# Relaxed variational principle for the Hartree-Fock energy: solution key

**Problem.** $N$ electrons ($N$ a positive integer) have a one-electron operator $h$ and a pair interaction $V$. Show that the Hartree-Fock energy is unchanged when the one-particle density matrix is allowed fractional occupations, and find when every minimiser is a projector. Apply the argument to a boron atom whose single 2p electron is spread evenly over three orbitals.

**Premises and conventions.**

1. The variable $x=(\mathbf r,\sigma)$ contains position and spin, and $\int dx$ includes the sum over spin. Spin orbitals are orthonormal.
2. $h$ is Hermitian. $V(x,y)=V(y,x)$ is a real function that multiplies the wavefunction, and $V\ge 0$.
3. An admissible $\gamma$ is Hermitian with $0\le\gamma\le1$, $\mathrm{Tr}\,\gamma=N$ and finite rank, and its orbitals have finite one- and two-electron integrals. In a finite basis with finite integrals, the finite-rank condition is satisfied by every $\gamma$.
4. The energy functional is
$$E[\gamma]=\mathrm{Tr}\,h\gamma+\tfrac12\iint V(x,y)\left[\gamma(x,x)\gamma(y,y)-|\gamma(x,y)|^2\right]dx\,dy .$$
5. $E_{\rm HF}$ is the infimum of the energy over Slater determinants of $N$ admissible spin orbitals, with no spin or symmetry restriction on the orbitals.
6. The antisymmetrised integral is $\langle fg||fg\rangle=\langle fg|fg\rangle-\langle fg|gf\rangle$, where
$$\langle fg|kl\rangle=\iint f^*(x)g^*(y)V(x,y)k(x)l(y)\,dx\,dy .$$

**Claim.** $\inf_\gamma E[\gamma]=E_{\rm HF}$. If in addition $V>0$ almost everywhere, every minimiser that exists is a projector.

## (a) Energy in natural spin orbitals [3 marks]

Since $\gamma$ is Hermitian and has finite rank, it has the spectral form
$$\gamma(x,y)=\sum_i n_i\,\varphi_i(x)\varphi_i^*(y),\qquad 0\le n_i\le1,\qquad \sum_i n_i=N .$$
A finite number of the $n_i$ are nonzero. Inserting this form into the bracket of premise 4 gives
$$\sum_{ij}n_in_j\left[|\varphi_i(x)|^2|\varphi_j(y)|^2-\varphi_i(x)\varphi_i^*(y)\varphi_j^*(x)\varphi_j(y)\right].$$
After multiplication by $V$ and integration, the first term is $\langle ij|ij\rangle$. The second is $\langle ij|ji\rangle$ after the names $x$ and $y$ are exchanged, which $V(x,y)=V(y,x)$ permits. With $h_i=\langle\varphi_i|h|\varphi_i\rangle$ and $W_{ij}=\langle ij||ij\rangle$,
$$E[\gamma]=\sum_i n_ih_i+\tfrac12\sum_{ij}n_in_jW_{ij}.\tag{1}$$
Here $W_{ij}=W_{ji}$, and $W_{ii}=0$ because the direct and exchange integrals of an orbital with itself are equal.

If $N$ occupations are 1 and the rest are 0, then $\gamma$ is a projector of rank $N$. Equation (1) is then the Slater-Condon expression for the energy of the determinant built from the occupied orbitals. Conversely, the density matrix of each such determinant is a projector of rank $N$.

## (b) Sign of the pair integral [3 marks]

For orthonormal $f$ and $g$, expand the square:
$$|f(x)g(y)-g(x)f(y)|^2=|f(x)|^2|g(y)|^2+|g(x)|^2|f(y)|^2-2\,\mathrm{Re}\left[f^*(x)g^*(y)g(x)f(y)\right].$$
Integrated with $V$, the first two terms give $\langle fg|fg\rangle$ each. The last gives $-2\langle fg|gf\rangle$, which is real because complex conjugation of its integrand amounts to exchanging $x$ and $y$. Hence
$$\langle fg||fg\rangle=\tfrac12\iint V(x,y)\,|f(x)g(y)-g(x)f(y)|^2dx\,dy\;\ge0.\tag{2}$$

If $V>0$ almost everywhere, the inequality is strict. Otherwise $f(x)g(y)=g(x)f(y)$ almost everywhere. Multiplying by $g^*(y)$ and integrating over $y$ would give $f(x)=g(x)\langle g|f\rangle=0$, which contradicts the normalisation of $f$.

## (c) Moving occupation between two orbitals [4 marks]

Let $f$ and $g$ be two natural spin orbitals with fractional occupations, $0<n_f<1$ and $0<n_g<1$. Set
$$\gamma_s=\gamma+s\left(|f\rangle\langle f|-|g\rangle\langle g|\right).$$
The trace stays $N$, and the natural orbitals stay the same. The condition $0\le\gamma_s\le1$ holds for $-s_-\le s\le s_+$, where
$$s_+=\min(1-n_f,\,n_g)>0,\qquad s_-=\min(n_f,\,1-n_g)>0 .$$

Write the changes of occupation as $\delta_f=s$, $\delta_g=-s$, with all others zero. Equation (1) gives
$$E[\gamma_s]-E[\gamma]=\sum_i\delta_i\Big(h_i+\sum_jn_jW_{ij}\Big)+\tfrac12\sum_{ij}\delta_i\delta_jW_{ij}.$$
Define $\varepsilon_i=h_i+\sum_jn_jW_{ij}$. In the last sum the diagonal terms vanish because $W_{ff}=W_{gg}=0$, and the two cross terms give $\tfrac12\cdot2\cdot(-s^2)W_{fg}$. Therefore
$$E[\gamma_s]-E[\gamma]=s(\varepsilon_f-\varepsilon_g)-s^2\langle fg||fg\rangle.\tag{3}$$
By (2), the energy is concave along this line, and strictly concave if $V>0$ almost everywhere.

## (d) Equality of the two infima [4 marks]

**Upper bound.** Projectors of rank $N$ are admissible, so $\inf_\gamma E[\gamma]\le E_{\rm HF}$.

**Lower bound.** Take any admissible $\gamma$ that is not a projector.

- It has at least two fractional occupations. With just one, the sum of all occupations would not be an integer.
- Choose two of them, $f$ and $g$. If $\varepsilon_f-\varepsilon_g\le0$, take $s=s_+$; otherwise take $s=-s_-$. The linear term in (3) is then not positive, nor is the quadratic term, so the energy does not rise.
- At the chosen endpoint, $n_f$ or $n_g$ has become 0 or 1. Occupations that were already 0 or 1 have not changed.

Each move thus lowers the number of fractional occupations by at least one. This number is finite, so after finitely many moves none is left. The result is a projector $P$ of rank $N$ with
$$E_{\rm HF}\le E[P]\le E[\gamma].$$
For a $\gamma$ that is already a projector, the same holds with $P=\gamma$. Taking the infimum over $\gamma$ gives $E_{\rm HF}\le\inf_\gamma E[\gamma]$. Together with the upper bound,
$$\boxed{\inf_{0\le\gamma\le1,\ \mathrm{Tr}\gamma=N}E[\gamma]=E_{\rm HF}}$$

## (e) Minimisers [2 marks]

Let $V>0$ almost everywhere, and suppose that a minimiser $\gamma$ is not a projector. Choose fractional $f$ and $g$ as in (d), and $0<t\le\min(s_+,s_-)$. Adding (3) for $s=t$ and $s=-t$ gives
$$E[\gamma_t]+E[\gamma_{-t}]-2E[\gamma]=-2t^2\langle fg||fg\rangle<0 .$$
At least one of $\gamma_{\pm t}$ then lies below $\gamma$ in energy, which is a contradiction. Every minimiser is therefore a projector. If $V\ge0$ may vanish on a set of positive measure, part (d) still supplies a projector whose energy is no higher than that of a given $\gamma$.

## (f) Boron atom with fractional 2p occupation [4 marks]

**Model.** The interaction is $V=k/|\mathbf r-\mathbf r'|$ with $k=e^2/4\pi\varepsilon_0$, and $h$ contains the kinetic energy and the attraction of a fixed point nucleus. Spherical, orthonormal 1s and 2s orbitals are filled with both spins. The fifth electron has spin up and occupies $2p_x,2p_y,2p_z$ with $n_x+n_y+n_z=1$. With $u_a$ the components of $\mathbf r/r$, the 2p orbitals are
$$p_a=\sqrt{\tfrac{3}{4\pi}}\,R(r)\,u_a,\qquad R(r)=\sqrt{\tfrac{(2\zeta)^5}{4!}}\;r\,e^{-\zeta r},$$
with an assumed exponent $\zeta=$ 2.5 Å$^{-1}$. All radial functions are held fixed.

**Energy.** Permuting the axes leaves $h$, $V$ and the filled shells unchanged. The three 2p orbitals therefore have the same energy $e_p$ in the field of nucleus and filled shells, and the three pairs have the same integral $W=\langle p_ap_b||p_ap_b\rangle$. With $E_c$ the energy of the filled shells, (1) becomes
$$E=E_c+e_p+W(n_xn_y+n_xn_z+n_yn_z).\tag{4}$$

**Angular part of $W$.** Add (2) over the three pairs. With $c=\mathbf u\cdot\mathbf u'$,
$$\sum_{a<b}(u_au_b'-u_bu_a')^2=|\mathbf u\times\mathbf u'|^2=1-c^2=\tfrac23\left[P_0(c)-P_2(c)\right].$$
Let $r_<$ and $r_>$ be the smaller and larger of $r$ and $r'$. The expansion $1/|\mathbf r-\mathbf r'|=\sum_l r_<^l\,r_>^{-l-1}P_l(c)$ and $\tfrac12\int_{-1}^1P_lP_m\,dc=\delta_{lm}/(2l+1)$ give the average over directions
$$\frac12\int_{-1}^{1}\frac{1-c^2}{|\mathbf r-\mathbf r'|}\,dc=\frac23\left(\frac1{r_>}-\frac{r_<^2}{5r_>^3}\right).$$
The prefactors are $\tfrac12\left(\tfrac{3}{4\pi}\right)^2(4\pi)^2=\tfrac92$. Dividing the sum $3W$ by 3,
$$W=k\int_0^\infty\!\!\int_0^\infty r^2R(r)^2\,r'^2R(r')^2\left(\frac1{r_>}-\frac{r_<^2}{5r_>^3}\right)dr\,dr' .$$

**Radial part.** Substitute $X=2\zeta r_>$ and $Y=2\zeta r_<$. The two orderings of $r$ and $r'$ contribute equally, so
$$W=\frac{4k\zeta}{(4!)^2}\left(A_0-\tfrac15A_2\right),$$
$$A_0=\int_0^\infty Y^4e^{-Y}\!\int_Y^\infty X^3e^{-X}dX\,dY,\qquad A_2=\int_0^\infty Y^6e^{-Y}\!\int_Y^\infty Xe^{-X}dX\,dY .$$
The inner integrals are $e^{-Y}(Y^3+3Y^2+6Y+6)$ and $e^{-Y}(Y+1)$. With $\int_0^\infty Y^me^{-2Y}dY=m!/2^{m+1}$,
$$A_0=\frac{7!}{2^8}+\frac{3\cdot6!}{2^7}+\frac{6\cdot5!}{2^6}+\frac{6\cdot4!}{2^5},\qquad A_2=\frac{7!}{2^8}+\frac{6!}{2^7}.$$
Hence $W/(k\zeta)=$ 0.3281 and $W=$ 11.8 eV.

**Moves.** Start from $n_x=n_y=n_z=\tfrac13$ and apply (3), where $\varepsilon_x-\varepsilon_b=W(n_b-n_x)$ for $b=y,z$.

| Move | $(n_x,n_y,n_z)$ afterwards | Energy change | Value (eV) |
|---|---|---|---|
| $s=\tfrac13$ from $z$ to $x$ | $(\tfrac23,\tfrac13,0)$ | $0-\tfrac19W$ | −1.31 |
| $s=\tfrac13$ from $y$ to $x$ | $(1,0,0)$ | $-\tfrac19W-\tfrac19W$ | −2.62 |

The final density matrix is a projector $P$, and the total change agrees with (4):
$$E[\gamma]-E[P]=\tfrac13W .$$

The plot below shows the energy above $E[P]$ along the lines of the two moves, as a function of the transferred occupation $s$, for $\zeta=$ 2.5 Å$^{-1}$ and fixed radial functions. Each move starts at $s=0$ and ends at the right edge, where the first curve has come down to the starting energy of the second and the second has reached $E[P]$. Both curves are concave, and the evenly spread occupation is the maximum of the first.

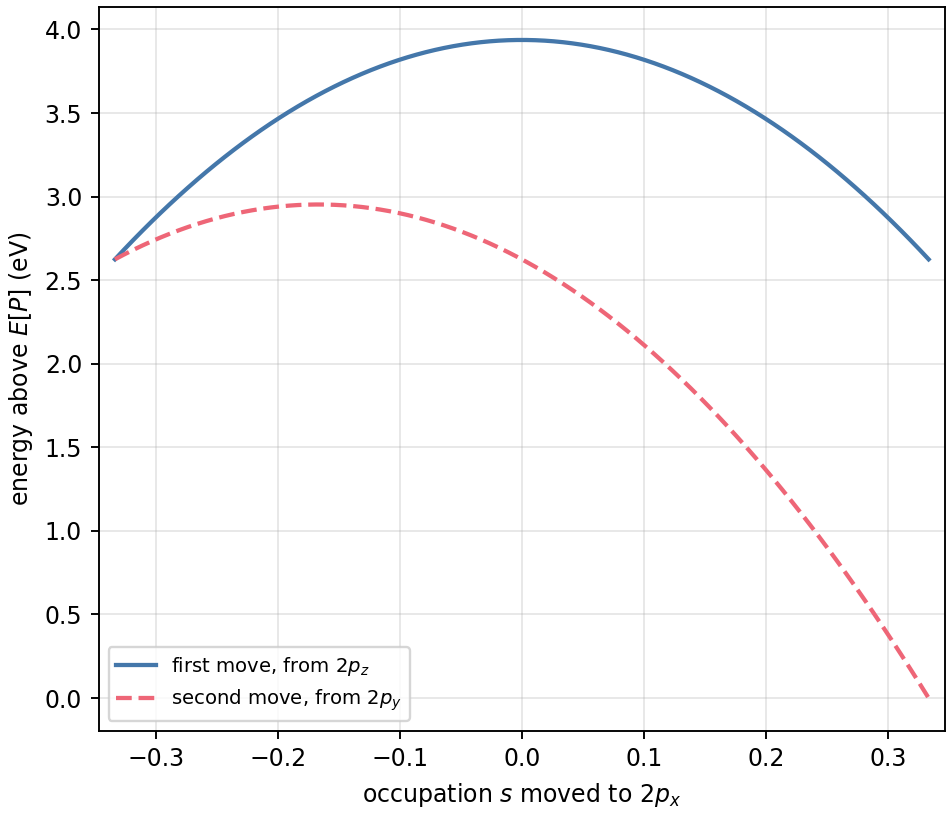

**Result.** In this model the evenly spread 2p occupation lies 3.94 eV above the determinant with one filled 2p orbital. Since $E_{\rm HF}\le E[P]$, it lies at least this far above the Hartree-Fock energy of any orbital space that contains the orbitals used.